# Threshold alternating current for plastic cycling of an Al line on thick SiO₂

An alternating current heats a metal line twice in each period. A cold substrate holds the line at fixed length and width, so the temperature swing becomes a stress swing. This page derives the current amplitude above which that swing causes plastic flow in every thermal cycle, and evaluates it for a model Al line.

## Problem

A long Al line of width $b$ and thickness $h$ lies on an SiO₂ layer of thickness $H$. The substrate under the oxide is held at $T_0$ = 293 K. The line carries the current density

$$j(t)=j_0\sin\omega t,\qquad \omega=2\pi f,$$

with $f$ = 10 kHz. Throughout, $j_0$ is the peak value, $\theta=T-T_0$ is the temperature rise of the line, and tensile stress is positive.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Line width | $b$ | 50 µm | given |
| Line thickness | $h$ | 1 µm | given |
| Oxide thickness | $H$ | 2 µm | given |
| Elastic constants of Al | $C_{11}$, $C_{12}$, $C_{44}$ | 106.75, 60.41, 28.34 GPa | compiled (Blaschke), room temperature |
| Linear expansion of Al | $\alpha$ | 23.1 ppm/K | compiled (Kaye and Laby), at 293 K |
| Yield strength of the line | $Y$ | 100 MPa | assumed |
| Resistivity of the line | $\rho$ | 3 × 10⁻⁸ Ω m | assumed |
| Heat capacity per volume, line | $c_f$ | 2.4 × 10⁶ J m⁻³ K⁻¹ | assumed |
| Heat capacity per volume, oxide | $c_o$ | 1.6 × 10⁶ J m⁻³ K⁻¹ | assumed |
| Thermal conductivity of the oxide | $k$ | 1.4 W m⁻¹ K⁻¹ | assumed |

The assumed values define a model system, and results that depend on them belong to that model. Its premises, which set the range of validity, are these:

1. **Heat flow.** The line is wide, $b\gg h$ and $b\gg H$, and heat leaves it straight down through the oxide. Current density and temperature are uniform within the line. Joule heating is the sole heat source.
2. **Constraint.** The substrate is rigid and stays at $T_0$. Line and oxide are bonded to it and have no in-plane displacement. The top of the line is free of traction.
3. **Metal.** All grains have a [111] axis normal to the surface. The metal is elastic and perfectly plastic, with a von Mises yield strength $Y$, and does not creep.
4. **Constants.** All tabulated properties are independent of temperature.

**Tasks.** In parts (a) to (d), let the oxide conduct heat without storing it.

- (a) Find the periodic temperature of the line and its range.
- (b) Find the stress change per kelvin of the elastic line.
- (c) Find the threshold amplitude $j_c$ for yield in every cycle. Compare it with the amplitude for first yield of a line that is free of stress at $T_0$.
- (d) Find the plastic strain range and the plastic work per cycle at $j_0$ = 5 × 10¹⁰ A/m².
- (e) Include the heat capacity of the oxide and find the threshold again. Repeat for $H$ = 1 µm and 5 µm, and take the limit of a very thick oxide.

## Solution

### (a) Temperature cycle

Let $a=bh$ be the cross-section. A piece of line of length $L$ has the thermal resistance $H/(kbL)$ to the substrate. Thermal resistance times length is therefore

$$R=\frac{H}{kb},$$

in K m/W. Per unit length, the line generates the power $\rho j^2a$, loses $\theta/R$ and stores the rest:

$$c_f\,a\,\frac{d\theta}{dt}=\rho a j_0^2\sin^2\omega t-\frac{\theta}{R}.$$

Multiply by $R$ and use $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$:

$$\tau\frac{d\theta}{dt}+\theta=\theta_m(1-\cos2\omega t),\qquad \tau=c_f\,aR,\qquad \theta_m=\tfrac12\rho aRj_0^2. \tag{1}$$

Here $\tau$ is the thermal time and $\theta_m$ is the mean temperature rise. The source oscillates at $2\omega$, so a thermal cycle lasts $\pi/\omega$, half a period of the current.

Insert $\theta=\theta_m+A_1\cos2\omega t+A_2\sin2\omega t$. The cosine terms give $A_1+2\omega\tau A_2=-\theta_m$, and the sine terms give $A_2=2\omega\tau A_1$. The periodic solution is then

$$\theta_{\rm per}(t)=\theta_m\left[1-\frac{\cos(2\omega t-\varphi)}{S}\right],\qquad S=\sqrt{1+4\omega^2\tau^2},\qquad \tan\varphi=2\omega\tau. \tag{2}$$

Any other solution differs from it by a term proportional to $e^{-t/\tau}$. The extremes of (2) are $\theta_m(1\pm1/S)$, and the range from minimum to maximum is

$$\Delta\theta=\frac{2\theta_m}{S}=\frac{\rho aR\,j_0^2}{\sqrt{1+4\omega^2\tau^2}}. \tag{3}$$

The product $aR=hH/k$ does not contain $b$, so at fixed current density the temperature is independent of the width. With the data:

- $a$ = (50 µm)(1 µm) = 5.00 × 10⁻¹¹ m²
- $R$ = (2 µm)/[(1.4 W m⁻¹ K⁻¹)(50 µm)] = 0.0286 K m/W
- $\tau$ = (2.4 × 10⁶ J m⁻³ K⁻¹)(5.00 × 10⁻¹¹ m²)(0.0286 K m/W) = 3.43 × 10⁻⁶ s
- $\omega$ = 6.28 × 10⁴ s⁻¹, so $2\omega\tau$ = 0.431, $S$ = 1.089 and $\varphi$ = 0.407 rad
- $\rho aR$ = 4.29 × 10⁻²⁰ K m⁴ A⁻², using 1 W = 1 Ω A²

### (b) Stress per kelvin

The substrate does not change temperature, so it does not expand. By premise 2, the warm oxide and the line both keep zero total in-plane strain. The elastic and plastic strains of the line must then cancel its **full** thermal strain $\alpha\theta$, and no expansion coefficient of oxide or substrate is subtracted from $\alpha$.

Let the elastic strain be $e$ in every in-plane direction and $e_n$ along the normal $\mathbf n=(1,1,1)/\sqrt3$. In the cube axes, this strain tensor has equal diagonal entries $(2e+e_n)/3$ and equal off-diagonal entries $(e_n-e)/3$. With $B=C_{11}+2C_{12}$, Hooke's law gives the diagonal and off-diagonal stresses

$$\sigma_d=\frac{B(2e+e_n)}{3},\qquad \sigma_s=\frac{2C_{44}(e_n-e)}{3}.$$

Such a tensor has the principal value $\sigma_d+2\sigma_s$ along $\mathbf n$ and $\sigma=\sigma_d-\sigma_s$ in every in-plane direction. Stress and strain are unchanged by rotation about $\mathbf n$, so all grains share one state.

The free top surface requires $\sigma_d+2\sigma_s=0$, which gives $e_n-e=-3Be/(B+4C_{44})$ and $\sigma=-3\sigma_s$. Hence $\sigma=Me$, with the biaxial modulus

$$M=\frac{6BC_{44}}{B+4C_{44}}. \tag{4}$$

Let $\sigma_0$ be the stress at $T_0$ before the current starts, and let $\varepsilon_p$ be the plastic strain acquired since then in each in-plane direction. Zero total strain means

$$\sigma=\sigma_0-M(\alpha\theta+\varepsilon_p). \tag{5}$$

The compiled constants give $B$ = 227.6 GPa and $M$ = 113.5 GPa. While the line is elastic, each kelvin of heating lowers its stress at the rate

$M\alpha$ = (113.5 GPa)(23.1 ppm/K) = 2.62 MPa/K.

### (c) Threshold

For the principal stresses $(\sigma,\sigma,0)$, the von Mises stress is $|\sigma|$. The stress is thus confined to $-Y\le\sigma\le Y$, an interval of width $2Y$. Each thermal cycle consists of a heating stroke and a cooling stroke. By (5), a stroke without flow changes the stress by $M\alpha\Delta\theta$ in magnitude. There are two cases.

**If $M\alpha\Delta\theta\le2Y$,** suppose that a heating stroke causes flow. It ends at $\sigma=-Y$. The next cooling stroke ends at $-Y+M\alpha\Delta\theta\le Y$, and the next heating stroke returns to $-Y$, both without flow. The same argument holds with reversed signs if a cooling stroke flows first. At most one stroke of the periodic state is plastic, and the line then cycles elastically. This is called shakedown.

**If $M\alpha\Delta\theta>2Y$,** the elastic stress change does not fit into the interval, whatever the starting stress. Every heating stroke ends with flow in compression, and every cooling stroke ends with flow in tension.

Yield in each cycle therefore requires

$$\Delta\theta>\Delta\theta_c=\frac{2Y}{M\alpha}. \tag{6}$$

Neither $\sigma_0$ nor the mean temperature appears in this condition. Inserting (3) turns it into a condition on the current:

$$\boxed{\,j_0^2>j_c^2=\frac{2Y\sqrt{1+4\omega^2\tau^2}}{M\alpha\,\rho\,aR}\,} \tag{7}$$

For the model line:

- $\Delta\theta_c$ = 2(100 MPa)/(2.62 MPa/K) = 76.3 K
- $j_c^2$ = (76.3 K)(1.089)/(4.29 × 10⁻²⁰ K m⁴ A⁻²) = 1.94 × 10²¹ A² m⁻⁴
- $j_c$ = **4.40 × 10¹⁰ A/m²**

The peak current at threshold is $j_ca$ = 2.20 A, and the rms current density is $j_c/\sqrt2$ = 3.11 × 10¹⁰ A/m².

**First yield.** Let $\sigma_0=0$ and switch the current on at $t=0$, when $\theta=0$. Then $\theta=\theta_{\rm per}(t)-\theta_{\rm per}(0)\,e^{-t/\tau}$. Since $\theta_{\rm per}(0)=\theta_m(1-1/S^2)$ is positive, the temperature peaks approach $\theta_m(1+1/S)$ from below. The line yields at some time if $M\alpha\theta_m(1+1/S)>Y$, that is, if $j_0$ exceeds

$$j_1=\frac{j_c}{\sqrt{1+S}}. \tag{8}$$

Here $j_1$ = 3.05 × 10¹⁰ A/m². Between $j_1$ and $j_c$, the line takes a finite compressive plastic strain and settles into an elastic cycle.

### (d) Cycling above the threshold

At $j_0$ = 5 × 10¹⁰ A/m², which exceeds $j_c$, equations (1) and (3) give $\theta_m$ = 53.6 K and $\Delta\theta$ = 98.4 K. The line swings between 297 K and 396 K at a frequency of 20 kHz.

Each stroke starts at one yield limit and reaches the other after a temperature change $\Delta\theta_c$. For the rest of the stroke the stress is constant, so (5) gives $d\varepsilon_p=-\alpha\,d\theta$. The plastic strain range is

$$\Delta\varepsilon_p=\alpha(\Delta\theta-\Delta\theta_c)=\frac{2Y}{M}\left(\frac{j_0^2}{j_c^2}-1\right). \tag{9}$$

The two strokes give opposite plastic strains, so the net plastic strain per cycle is zero. Their work adds, however. Each of the two in-plane directions takes the work $Y\Delta\varepsilon_p$ per volume in each of the two strokes:

$$W_p=4Y\Delta\varepsilon_p. \tag{10}$$

The values are

- $\Delta\varepsilon_p$ = (23.1 ppm/K)(22.1 K) = 5.11 × 10⁻⁴
- $W_p$ = 4(100 MPa)(5.11 × 10⁻⁴) = 2.04 × 10⁵ J/m³

The Joule heat per volume in one thermal cycle is $\pi\rho j_0^2/(2\omega)$ = 1.88 × 10⁹ J/m³. The plastic work, which premise 1 leaves out of the heat balance, is a fraction 1.1 × 10⁻⁴ of it.

### (e) Heat storage in the oxide

Condition (6) is mechanical and stays as it is. What changes is the relation between current and temperature range. Let $\Theta(z,t)$ be the temperature rise in the oxide, with $z=0$ at the substrate:

$$c_o\frac{\partial\Theta}{\partial t}=k\frac{\partial^2\Theta}{\partial z^2},\qquad \Theta(0,t)=0,\qquad \Theta(H,t)=\theta(t).$$

The time average of $\Theta$ is linear in $z$, so $\theta_m$ keeps its form in (1). Write the oscillating part of $\theta$ as $\mathrm{Re}\,(\hat\theta e^{2i\omega t})$. The complex amplitude in the oxide is then

$$\hat\Theta(z)=\hat\theta\,\frac{\sinh(xz/H)}{\sinh x},\qquad x=(1+i)u,\qquad u=H\sqrt{\frac{\omega c_o}{k}}.$$

The heat flow per length out of the line has the amplitude $kb\,\hat\Theta'(H)=\hat\theta\,x\coth x/R$. It replaces $\hat\theta/R$ in the heat balance, which becomes

$$(2i\omega\tau+x\coth x)\,\hat\theta=-\theta_m.$$

Separate $x\coth x=P+iQ$ into real and imaginary parts:

$$P=u\,\frac{\sinh2u+\sin2u}{\cosh2u-\cos2u},\qquad Q=u\,\frac{\sinh2u-\sin2u}{\cosh2u-\cos2u}.$$

The range is $\Delta\theta=2|\hat\theta|=2\theta_m/S_d$, where $S_d$ takes the place of $S$. The threshold with heat storage is

$$j_d^2=\frac{2YS_d}{M\alpha\,\rho\,aR},\qquad S_d=\sqrt{P^2+(2\omega\tau+Q)^2}. \tag{11}$$

To compare (11) with (7), use the partial-fraction expansion

$$x\coth x=1+\sum_{n=1}^{\infty}\frac{2x^2}{x^2+n^2\pi^2}.$$

Because $x^2=2iu^2$, every term of the sum has positive real and imaginary parts. Thus $P>1$, $Q>0$ and $S_d>S$. Equation (7) is a lower bound on $j_d$, and it is recovered as $u\to0$.

For $H$ = 2 µm, the data give $u$ = 0.536, $P$ = 1.007, $Q$ = 0.191 and $S_d$ = 1.184. The threshold is $j_d$ = **4.59 × 10¹⁰ A/m²**, which is 4.3 % above $j_c$. With $j_d$ in place of $j_c$ in (9), the plastic strain range of part (d) falls from 5.11 × 10⁻⁴ to 3.29 × 10⁻⁴.

The same formulas give the following values for the three oxides. The last column is the mean rise at threshold, $\theta_m=YS_d/(M\alpha)$.

| $H$ (µm) | $u$ | $j_c$ (A/m²) | $j_d$ (A/m²) | $j_d/j_c$ | $\theta_m$ at $j_d$ (K) |
|---|---|---|---|---|---|
| 1 | 0.268 | 6.03 × 10¹⁰ | 6.07 × 10¹⁰ | 1.006 | 39.5 |
| 2 | 0.536 | 4.40 × 10¹⁰ | 4.59 × 10¹⁰ | 1.043 | 45.2 |
| 5 | 1.34 | 3.23 × 10¹⁰ | 4.24 × 10¹⁰ | 1.310 | 96.2 |

The ratio $j_d/j_c$ grows with oxide thickness across the table.

**Very thick oxide.** For $u\gg1$, with $b\gg H$ maintained, both $P$ and $Q$ approach $u$. Since $\tau/(aR)=c_f$ and $u/(aR)=\sqrt{\omega kc_o}/h$, equation (11) tends to

$$j_\infty^2=\frac{2Y}{M\alpha\rho}\sqrt{g^2+(g+2\omega c_f)^2},\qquad g=\frac{\sqrt{\omega kc_o}}{h}. \tag{12}$$

For the model line at 10 kHz, $g$ = 3.75 × 10¹¹ W m⁻³ K⁻¹ and $2\omega c_f$ = 3.02 × 10¹¹ W m⁻³ K⁻¹, so $j_\infty$ = **4.44 × 10¹⁰ A/m²**. In this limit the threshold no longer depends on $H$, while the mean temperature rise at threshold, $\rho hHj_\infty^2/(2k)$, grows in proportion to $H$.

The thresholds with and without heat storage nearly coincide on a thin oxide and separate as it thickens: $j_c$ keeps falling, while $j_d$ passes through a shallow minimum and levels off at $j_\infty$. The curves show (7) and (11) against $H$ for the model line, with $h$ = 1 µm, $f$ = 10 kHz and $Y$ = 100 MPa held fixed, and the horizontal line marks the limit (12).

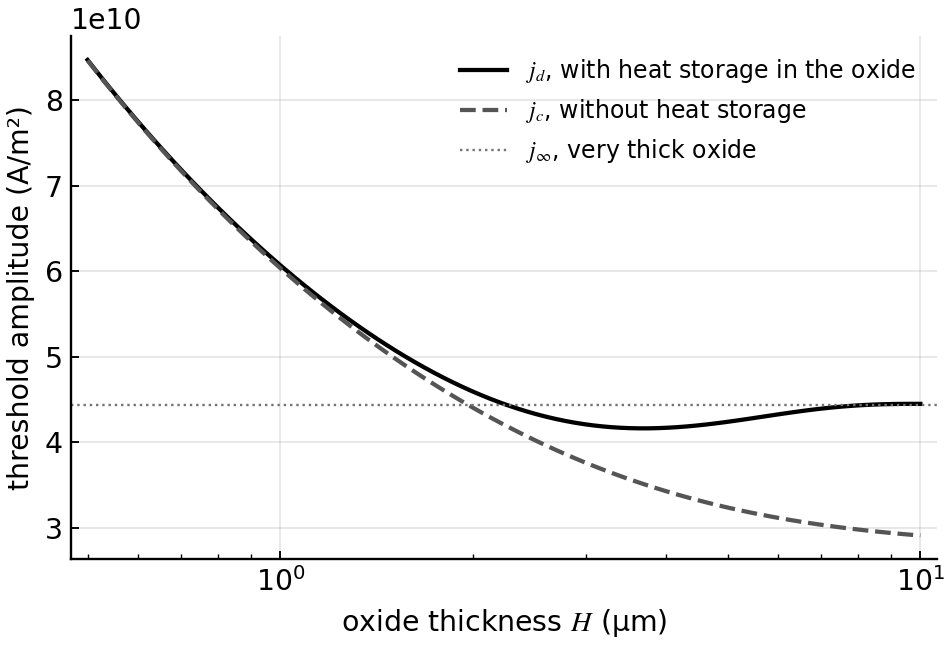

